# The effective-frequency dip at an isomerisation barrier: solution key

## Premises and conventions

**P1.** The reaction coordinate $q$ has a constant mass $m$ and the Hamiltonian $p^2/2m+V(q)$, with $V$ smooth. The motion is bounded at the energies considered.

**P2.** From part (c) on, $V$ has two wells, $j=1,2$, one for each isomer. They are separated by a single maximum of height $E_b$ at $q_b$, where $V''(q_b)=-m\omega_b^2<0$.

**P3.** Wave functions are taken in the leading WKB order, with $p=\sqrt{2m(E-V)}$. Next to an end of the allowed interval the wave is

$$u\propto p^{-1/2}\cos\left(\frac1\hbar\int p\,dq-\frac\pi4\right),$$

with the integral counted positive from that end. This is the connection formula at a simple turning point. Part (f) shows that it also holds at the pole of a bending angle. The barrier top is treated separately in part (d).

**P4.** The quantum $\hbar\omega_b$ is small compared with the depth of each well, and the barrier is parabolic over many lengths $\sqrt{\hbar/m\omega_b}$.

**P5.** The other vibrations, called spectators, are harmonic and follow $q$ adiabatically: their quantum numbers are conserved.

The phase integral, the classical period and the classical angular frequency are

$$\Phi(E)=\frac1\hbar\int p\,dq,\qquad T(E)=2\int\frac{m\,dq}{p},\qquad \omega(E)=\frac{2\pi}{T(E)},\tag{1}$$

where the integrals run once from end to end. The effective frequency of a ladder of levels $E_n$ is $\omega_{\rm eff}=(E_{n+1}-E_n)/\hbar$.

## (a) The spacing is ħ times the classical frequency

The two cosines that P3 assigns to the two ends must describe one function. Their arguments add up to $\Phi-\pi/2$, and the cosines agree up to a sign if this sum is a multiple of $\pi$. This gives the Bohr–Sommerfeld rule

$$\Phi(E_n)=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots\tag{2}$$

Differentiate $\Phi$ with respect to $E$. The limits contribute nothing, because an end is either fixed or has $p=0$. With $\partial p/\partial E=m/p$,

$$\frac{d\Phi}{dE}=\frac{T}{2\hbar}=\frac{\pi}{\hbar\omega}.\tag{3}$$

Between neighbouring levels $\Phi$ grows by $\pi$. By the mean value theorem there is an energy $E^*$ between them at which $(E_{n+1}-E_n)\,d\Phi/dE=\pi$. Hence

$$\boxed{E_{n+1}-E_n=\hbar\,\omega(E^*)}\tag{4}$$

and the effective frequency is the classical frequency at an energy between the two levels.

## (b) The Morse well

Take $V=D(1-e^{-aq})^2$, whose harmonic frequency is $\omega_0=a\sqrt{2D/m}$, and let $0<E<D$. Put $\kappa=\sqrt{E/D}$ and substitute $1-e^{-aq}=\kappa\sin\alpha$. The turning points become $\alpha=\pm\pi/2$, and

$$dq=\frac{\kappa\cos\alpha\,d\alpha}{a(1-\kappa\sin\alpha)},\qquad \frac pm=\sqrt{\frac{2D}{m}}\,\kappa\cos\alpha .$$

The factors $\kappa\cos\alpha$ cancel in the period, which leaves a standard integral:

$$T=\frac{2}{\omega_0}\int_{-\pi/2}^{\pi/2}\frac{d\alpha}{1-\kappa\sin\alpha}=\frac{2\pi}{\omega_0\sqrt{1-\kappa^2}}.$$

Therefore

$$\boxed{\omega(E)=\omega_0\sqrt{1-E/D}}\tag{5}$$

Integrating (3) from $\Phi(0)=0$ gives $\Phi=(2\pi D/\hbar\omega_0)\left(1-\sqrt{1-E/D}\right)$. Rule (2) then yields

$$E_n=\hbar\omega_0\left(n+\tfrac12\right)-\frac{(\hbar\omega_0)^2}{4D}\left(n+\tfrac12\right)^2,\qquad E_{n+1}-E_n=\hbar\omega_0\left[1-\frac{\hbar\omega_0(n+1)}{2D}\right].$$

The spacing falls linearly with $n$, and the ladder ends at $D$, above which the motion is unbounded. A Morse ladder thus has no minimum followed by a recovery.

## (c) The classical frequency near the barrier

Let $\delta=|E-E_b|$, and let $y=|q-q_b|$ be the distance from the top on the side of well $j$. For $E<E_b$, let $\Phi_j$ and $T_j$ be the integrals (1) over well $j$. For $E>E_b$, take them from $q_b$ to the outer end of well $j$, so that the whole motion has $\Phi=\Phi_1+\Phi_2$ and $T=T_1+T_2$.

**Step 1: a variable in which the barrier is a parabola.** Define $s\ge0$ by

$$E_b-V=\tfrac12m\omega_b^2s^2 .$$

By P2 and Taylor's theorem, $y(s)$ is smooth near the top, and $dy/ds=1+g(s)$ with $|g|\le Ms$ for some constant $M$. With $s_t=\sqrt{2\delta/m\omega_b^2}$ the speed is $p/m=\omega_b\sqrt{s^2\mp s_t^2}$. The upper sign applies below the barrier and the lower sign above it.

**Step 2: splitting the period.** Cut the integral at a fixed small $s_0>s_t$, with $y_0=y(s_0)$. As $\delta\to0$ the outer part tends to $2\tau_j(y_0)$, where $\tau_j$ is the finite travel time from $y_0$ to the outer end at energy $E_b$. The inner part is

$$\frac{2}{\omega_b}\int^{s_0}\frac{1+g(s)}{\sqrt{s^2\mp s_t^2}}\,ds,$$

with the lower limit $s_t$ below the barrier and $0$ above it.

**Step 3: the limit of small $\delta$.** The term with $1$ integrates to $\operatorname{arcosh}(s_0/s_t)$ below the barrier and to $\operatorname{arsinh}(s_0/s_t)$ above it. Both equal $\ln(2s_0/s_t)+o(1)$, where $o(1)$ vanishes with $\delta$. The term with $g$ is bounded by $Ms_0$ and tends to $\int_0^{s_0}g\,ds/s$. Since $(2s_0/s_t)^2=2m\omega_b^2s_0^2/\delta$,

$$\omega_bT_j=\ln\frac{2m\omega_b^2s_0^2}{\delta}+2\int_0^{s_0}\frac{g}{s}\,ds+2\omega_b\tau_j(y_0)+o(1).$$

**Step 4: the constant.** The period does not depend on the cut, so the constant may be evaluated for $s_0\to0$. There the integral of $g/s$ vanishes and $s_0/y_0\to1$. On both sides of $E_b$,

$$T_j=\frac1{\omega_b}\ln\frac{C_j}{\delta}+o(1),\qquad C_j=2m\omega_b^2\lim_{y_0\to0}y_0^2\,e^{2\omega_b\tau_j(y_0)}.\tag{6}$$

From here on, "near the barrier" means that the $o(1)$ term is dropped. Below the top, the motion in well $j$ meets the barrier once in a period, and

$$\boxed{\omega_j(E)=\frac{2\pi\omega_b}{\ln[C_j/(E_b-E)]}}\tag{7}$$

Above the top the period is $T_1+T_2$. With $C=\sqrt{C_1C_2}$,

$$\omega(E)=\frac{\pi\omega_b}{\ln[C/(E-E_b)]}.\tag{8}$$

Below the top there are two ladders, whose level densities $T_j/2\pi\hbar$ add. Above it there is one ladder, of density $(T_1+T_2)/2\pi\hbar$. The mean spacing of all levels therefore has one form on both sides:

$$\Delta_{\rm cl}(E)=\frac{\pi\hbar\omega_b}{\ln(C/\delta)}.\tag{9}$$

It falls to zero as $E$ approaches $E_b$ and rises again beyond it.

## (d) The quantum depth of the dip

At $E_b$ the two inner turning points merge, so the condition of simple turning points behind (2) is not met. The rule must be replaced by one that contains the scattering at the barrier.

**Step 1: scattering by the parabola.** Put $\xi=(q-q_b)\sqrt{m\omega_b/\hbar}$ and $\varepsilon=(E-E_b)/\hbar\omega_b$. By P4 the Schrödinger equation near the top is

$$\frac{d^2u}{d\xi^2}+(\xi^2+2\varepsilon)\,u=0.$$

It is solved by the parabolic cylinder function $\mathcal D_\nu(z)$, with $\nu=i\varepsilon-\tfrac12$ and $z=\sqrt2\,e^{-i\pi/4}\xi$. The standard asymptotic forms are

$$\mathcal D_\nu\sim z^\nu e^{-z^2/4}\qquad(\xi\to+\infty,\ \arg z=-\pi/4),$$

$$\mathcal D_\nu\sim z^\nu e^{-z^2/4}-\frac{\sqrt{2\pi}\,e^{i\pi\nu}}{\Gamma(-\nu)}\,z^{-\nu-1}e^{z^2/4}\qquad(\xi\to-\infty,\ \arg z=3\pi/4).$$

With $\Theta=\xi^2/2+\varepsilon\ln(\sqrt2\,|\xi|)$, the terms in $e^{-z^2/4}$ are outgoing waves $|\xi|^{-1/2}e^{i\Theta}$. The term in $e^{z^2/4}$ is the incoming wave $|\xi|^{-1/2}e^{-i\Theta}$. Dividing the outgoing coefficients by the incoming one gives the transmission and reflection amplitudes

$$t=\frac{\Gamma(\tfrac12-i\varepsilon)}{\sqrt{2\pi}}\,e^{\pi\varepsilon/2},\qquad r=-i\,e^{-\pi\varepsilon}\,t .$$

The identity $|\Gamma(\tfrac12+i\varepsilon)|^2=\pi/\cosh\pi\varepsilon$ gives $|r|^2=1/(1+e^{2\pi\varepsilon})$ and $|t|^2=1-|r|^2$. The parabola is symmetric, so the same amplitudes hold for incidence from the other side.

**Step 2: matching to the WKB waves.** The WKB phase $S=\int\sqrt{\xi^2+2\varepsilon}\,d|\xi|$ is counted from the inner turning point for $\varepsilon<0$ and from the top for $\varepsilon>0$. For large $|\xi|$ both cases give

$$S=\Theta+\tfrac12\left(\varepsilon-\varepsilon\ln|\varepsilon|\right).$$

Referred to the waves $e^{\pm iS}$, the amplitudes are therefore $|t|e^{-i\varphi}$ and $-i|r|e^{-i\varphi}$, with

$$\varphi(\varepsilon)=\arg\Gamma(\tfrac12+i\varepsilon)+\varepsilon-\varepsilon\ln|\varepsilon|.\tag{10}$$

The argument of $\Gamma$ is taken on the continuous branch that vanishes at $\varepsilon=0$.

**Step 3: closing the two wells.** By P3 the wave in well $j$ is proportional to $\cos(\Phi_j-S-\pi/4)$. An outgoing wave $A_je^{iS}$ thus returns as $-ie^{2i\Phi_j}A_je^{-iS}$. Each outgoing amplitude is the sum of a reflected and a transmitted returning wave. With $\chi_j=\Phi_j-\varphi/2$,

$$\left(1+|r|e^{2i\chi_1}\right)A_1+i|t|e^{2i\chi_2}A_2=0,$$

$$i|t|e^{2i\chi_1}A_1+\left(1+|r|e^{2i\chi_2}\right)A_2=0.$$

Put $\chi=\chi_1+\chi_2$ and $\eta=\chi_1-\chi_2$. The determinant is $1+|r|(e^{2i\chi_1}+e^{2i\chi_2})+e^{2i\chi}=2e^{i\chi}F$, and the levels are the roots of

$$F\equiv\cos\chi+|r|\cos\eta=0.\tag{11}$$

For large $|\varepsilon|$, Stirling's formula gives $\varphi\to0$. Far below the top $|r|\to1$, and (11) becomes $\cos\Phi_1\cos\Phi_2=0$, which is rule (2) for each well. Far above it $|r|\to0$, and (11) becomes rule (2) for the whole motion.

**Step 4: the logarithm cancels.** Let a prime denote $d/d\varepsilon$, and let $\psi$ be the digamma function. Equation (10) gives $\varphi'=\operatorname{Re}\psi(\tfrac12+i\varepsilon)-\ln|\varepsilon|$. Equations (3) and (6) give $2\Phi_j'=\ln(C_j/\hbar\omega_b)-\ln|\varepsilon|$. In the difference the singular terms cancel:

$$2\chi_j'=\Lambda_j\equiv\ln\frac{C_j}{\hbar\omega_b}-\operatorname{Re}\psi(\tfrac12+i\varepsilon).\tag{12}$$

**Step 5: counting the levels.** Consider the range in which both $\Lambda_j$ exceed $\pi/2$. Since $|r|<1$, the function $F$ has the sign $(-1)^n$ at $\chi=n\pi$. Each interval $n\pi<\chi<(n+1)\pi$ therefore contains a root.

To show that it contains no second root, use $|r|'=-\pi|r||t|^2$ to write

$$F'=-\chi'\sin\chi-\pi|r||t|^2\cos\eta-\eta'|r|\sin\eta .$$

At a root, $\sin^2\chi=|t|^2+|r|^2\sin^2\eta$. The Cauchy–Schwarz inequality and $|r||t|\le\tfrac12$ then bound the sum of the last two terms by $|\sin\chi|\sqrt{\pi^2/4+\eta'^2}$. Because $\chi'^2-\eta'^2=\Lambda_1\Lambda_2>\pi^2/4$, the first term fixes the sign of $F'$. All roots in an interval are thus crossed in the same direction, so there is one. It satisfies

$$\chi=\left(n+\tfrac12\right)\pi+(-1)^n\arcsin\left(|r|\cos\eta\right).\tag{13}$$

**Step 6: the minimum.** With one level for each advance of $\chi$ by $\pi$, the mean spacing is $\Delta=\pi/(d\chi/dE)$. By (12),

$$\Delta(E)=\frac{\pi\hbar\omega_b}{\ln(C/\hbar\omega_b)-\operatorname{Re}\psi(\tfrac12+i\varepsilon)}.\tag{14}$$

For large $|\varepsilon|$, $\operatorname{Re}\psi\to\ln|\varepsilon|$, and (14) returns to (9). The partial-fraction series of the digamma function gives

$$\operatorname{Re}\psi(\tfrac12+i\varepsilon)=-\gamma-2\ln2+\sum_{k=0}^\infty\frac{\varepsilon^2}{(k+\frac12)\left[(k+\frac12)^2+\varepsilon^2\right]},$$

where $\gamma$ is Euler's constant. Every term of the sum vanishes at $\varepsilon=0$ and grows with $|\varepsilon|$. The denominator of (14) is therefore largest at $\varepsilon=0$. Under P1–P4 and near the barrier, the mean spacing has its minimum at $E=E_b$, with the value

$$\boxed{\Delta_{\min}=\frac{\pi\hbar\omega_b}{\ln\left(4e^{\gamma}C/\hbar\omega_b\right)}}\tag{15}$$

As long as $\cos\eta$ keeps its sign, the last term of (13) displaces the individual levels alternately up and down about this mean ladder. This term vanishes when $\cos\eta=0$.

## (e) The spectator modes

Let a spectator have the smooth, positive frequency $\Omega(q)$ and the quantum number $v$, and put $\lambda=v+\tfrac12$. By P5 the reaction coordinate moves in the potential

$$V_\lambda(q)=V(q)+\lambda\hbar\Omega(q).$$

If $V_\lambda$ satisfies P2 and P4, parts (c) and (d) apply to it, and the levels with a given $v$ have their dip at the top of $V_\lambda$.

Where rule (2) holds, the effective frequency of the spectator is $\hbar^{-1}\partial E/\partial\lambda$ at fixed $\Phi$, that is, at a fixed quantum number of the reaction coordinate. From $\partial p/\partial\lambda=-\hbar\Omega\,m/p$ it follows that $\partial\Phi/\partial\lambda=-T\langle\Omega\rangle/2$, where the brackets denote the time average over a period. Setting $d\Phi=0$ and using (3),

$$\Omega_{\rm eff}=\frac1\hbar\left(\frac{\partial E}{\partial\lambda}\right)_\Phi=\langle\Omega\rangle .\tag{16}$$

This classical average lies between the smallest and the largest value of $\Omega$ on the path, so it cannot fall to zero. To find its limit at the barrier, let $\Omega_b$ be the value of $\Omega$ at the top of $V_\lambda$ and write

$$\langle\Omega\rangle-\Omega_b=\frac2T\int(\Omega-\Omega_b)\,\frac{m\,dq}{p}.$$

Near the top $|\Omega-\Omega_b|$ is bounded by a constant times $s$. The integral therefore stays finite, by the same bound as the term with $g$ in part (c), while $T$ diverges. Hence $\langle\Omega\rangle\to\Omega_b$ from both sides.

The classical average of the spectator frequency is thus continuous through the barrier energy and stays positive, whereas the classical frequency of the reaction coordinate vanishes there. If $\Omega$ is independent of $q$, the spectator spacing is $\hbar\Omega$ at every energy.

## (f) Illustration: a model of the LiNC to LiCN bend

**The model.** A Li atom moves at a fixed distance around a rigid CN group, with zero total angular momentum. The angle $\theta$ between the CN axis and the direction of Li runs from $0$ (LiNC, well 1) to $\pi$ (LiCN, well 2). With a constant moment of inertia $I$ in place of $m$, and $B=\hbar^2/2I$,

$$H=-\frac{B}{\sin\theta}\frac{d}{d\theta}\sin\theta\frac{d}{d\theta}+V,\qquad V=E_b-K(\cos\theta-\cos\theta_b)^2 .$$

Energies are quoted as wavenumbers, $E/hc$. The assumed parameters are $B$ = 2.5 cm⁻¹, $K$ = 2250 cm⁻¹ and $\cos\theta_b$ = −0.25. All results below belong to this model.

The choice $V(0)=0$ gives $E_b=K(1-\cos\theta_b)^2$ = 3515.6 cm⁻¹. The LiCN well then lies at $V(\pi)=E_b-K(1+\cos\theta_b)^2$ = 2250 cm⁻¹.

**The ends.** For an eigenfunction $\Psi$, the function $u=\sqrt{\sin\theta}\,\Psi$ obeys the equation of P1 with the added potential $-\tfrac14B(1+1/\sin^2\theta)$. This term is of order $\hbar^2$ and is omitted in the leading WKB order away from the poles.

Near $\theta=0$ the regular solution is the Bessel function $J_0(k_0\theta)$, with $k_0=\sqrt{E/B}$. Its asymptotic form gives $u\propto\cos(k_0\theta-\pi/4)$, and the same argument applies at $\theta=\pi$. Both poles therefore satisfy P3.

**The bottom of the LiNC well.** Expanding $V$ about $\theta=0$ gives the harmonic bending quantum $\hbar\omega_h=2\sqrt{BK(1-\cos\theta_b)}$. The path from the pole to the turning point and back is half a harmonic oscillation, so the spacing tends to $2\hbar\omega_h$ = 335.4 cm⁻¹ at the bottom.

**The barrier constants.** From $V''(\theta_b)=-2(\sin\theta_b)^2K$,

$$\hbar\omega_b=2\sqrt{BK}\,\sin\theta_b .$$

At $E=E_b$ the angular speed is $\omega_b|\cos\theta-\cos\theta_b|/\sin\theta_b$, so

$$\omega_b\tau_1=\int_0^{\theta_b-y_0}\frac{\sin\theta_b\,d\theta}{\cos\theta-\cos\theta_b}=\left[\ln\frac{\sin\frac12(\theta_b+\theta)}{\sin\frac12(\theta_b-\theta)}\right]_0^{\theta_b-y_0}.$$

For small $y_0$ this becomes $\ln(2\sin\theta_b/y_0)$. Well 2 follows from $\theta_b\to\pi-\theta_b$, which leaves $\sin\theta_b$ unchanged. With $I\omega_b^2=2(\sin\theta_b)^2K$, equation (6) gives

$$C_1=C_2=C=K\,(2\sin\theta_b)^4 .$$

The values are $\hbar\omega_b$ = 145.2 cm⁻¹ and $C$ = 31641 cm⁻¹. By (15), $\Delta_{\min}$ = 62.1 cm⁻¹.

**The levels near the top.** At $E_b$ the phase $\varphi$ vanishes, and $\chi_j=\sqrt{K/B}\int|\cos\theta-\cos\theta_b|\,d\theta$ over well $j$. The sum and the difference are

$$\chi_b=\sqrt{K/B}\,\left[2\sin\theta_b+(\pi-2\theta_b)\cos\theta_b\right],\qquad \eta=-\pi\sqrt{K/B}\,\cos\theta_b .$$

Since $C_1=C_2$, equation (12) keeps $\eta$ constant near the barrier. The parameters give $\chi_b/\pi$ = 19.699 and $\eta/\pi$ = 7.5. They are chosen so that $\cos\eta=0$, which removes the alternation in (13). Integrating (12) then gives the level condition

$$\chi_b+\varepsilon\ln\frac{C}{\hbar\omega_b}-\arg\Gamma(\tfrac12+i\varepsilon)=\left(n+\tfrac12\right)\pi .\tag{17}$$

**Comparison with the eigenvalues.** The Hamiltonian is diagonalised in the first 60 normalised Legendre polynomials. The kinetic term is diagonal, with elements $Bl(l+1)$. The potential follows from

$$\langle l|\cos\theta|l+1\rangle=\frac{l+1}{\sqrt{(2l+1)(2l+3)}}.$$

The levels of both wells are numbered together, from $n=0$. The two lowest belong to the LiNC well and are 326.7 cm⁻¹ apart. Quadrature of (1) at their mean energy gives $\hbar\omega$ = 326.8 cm⁻¹, in agreement with (4).

The table lists the gaps $E_{n+1}-E_n$ around the barrier, in cm⁻¹. The midpoint is that of the two eigenvalues, and (9) is evaluated there.

| $n$ | Midpoint minus $E_b$ | Gap from diagonalisation | Gap from (17) | Classical law (9) |
|---|---|---|---|---|
| 16 | -204.7 | 88.3 | 90.0 | 90.5 |
| 17 | -120.9 | 79.4 | 80.4 | 82.0 |
| 18 | -47.4 | 67.5 | 67.8 | 70.2 |
| 19 | 18.4 | 64.3 | 64.1 | 61.3 |
| 20 | 88.7 | 76.3 | 75.6 | 77.6 |
| 21 | 170.8 | 87.9 | 86.5 | 87.4 |
| 22 | 263.1 | 96.8 | 94.7 | 95.3 |

The gaps fall up to $n=19$ and rise after it. Equation (17) deviates from them by at most 2.1 %, and from the smallest by 0.3 %. The smallest gap exceeds $\Delta_{\min}$, because it is the average of (14) over a step of $\pi$ in $\chi$.

The gaps from diagonalisation, placed at their midpoints, are compared in the figure with the quantum mean spacing (14) and the classical law (9), for $\hbar\omega_b$ = 145.2 cm⁻¹ and $C$ = 31641 cm⁻¹. Away from the top the two curves merge, and the gaps lie close to both. At $E_b$ the classical law falls to zero in a cusp too narrow to be drawn to its tip, whereas (14) passes through the rounded minimum $\Delta_{\min}$ = 62.1 cm⁻¹.

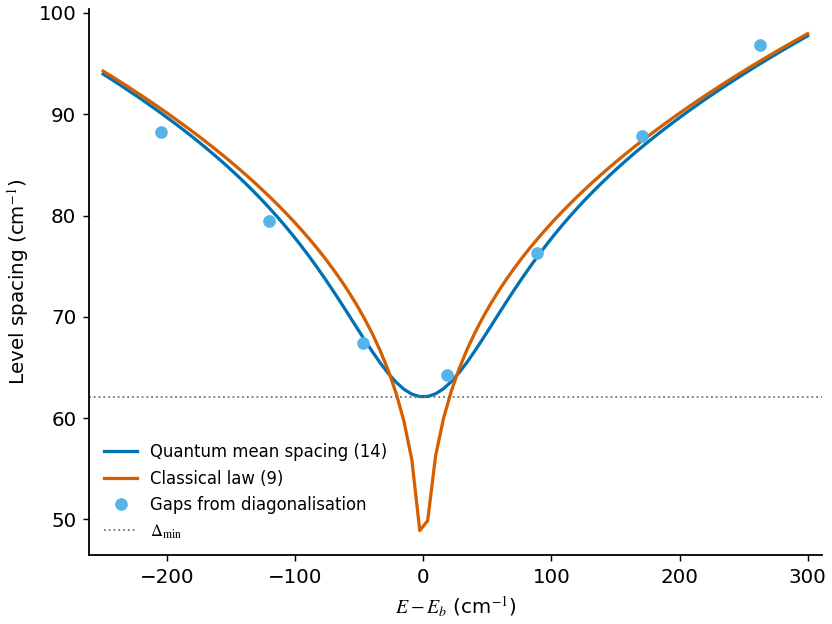

The two levels that bound the smallest gap lie at 3501.9 cm⁻¹ and 3566.2 cm⁻¹. They enclose the barrier top, $E_b$ = 3515.6 cm⁻¹, so the dip locates the isomerisation barrier of the model to within one level spacing.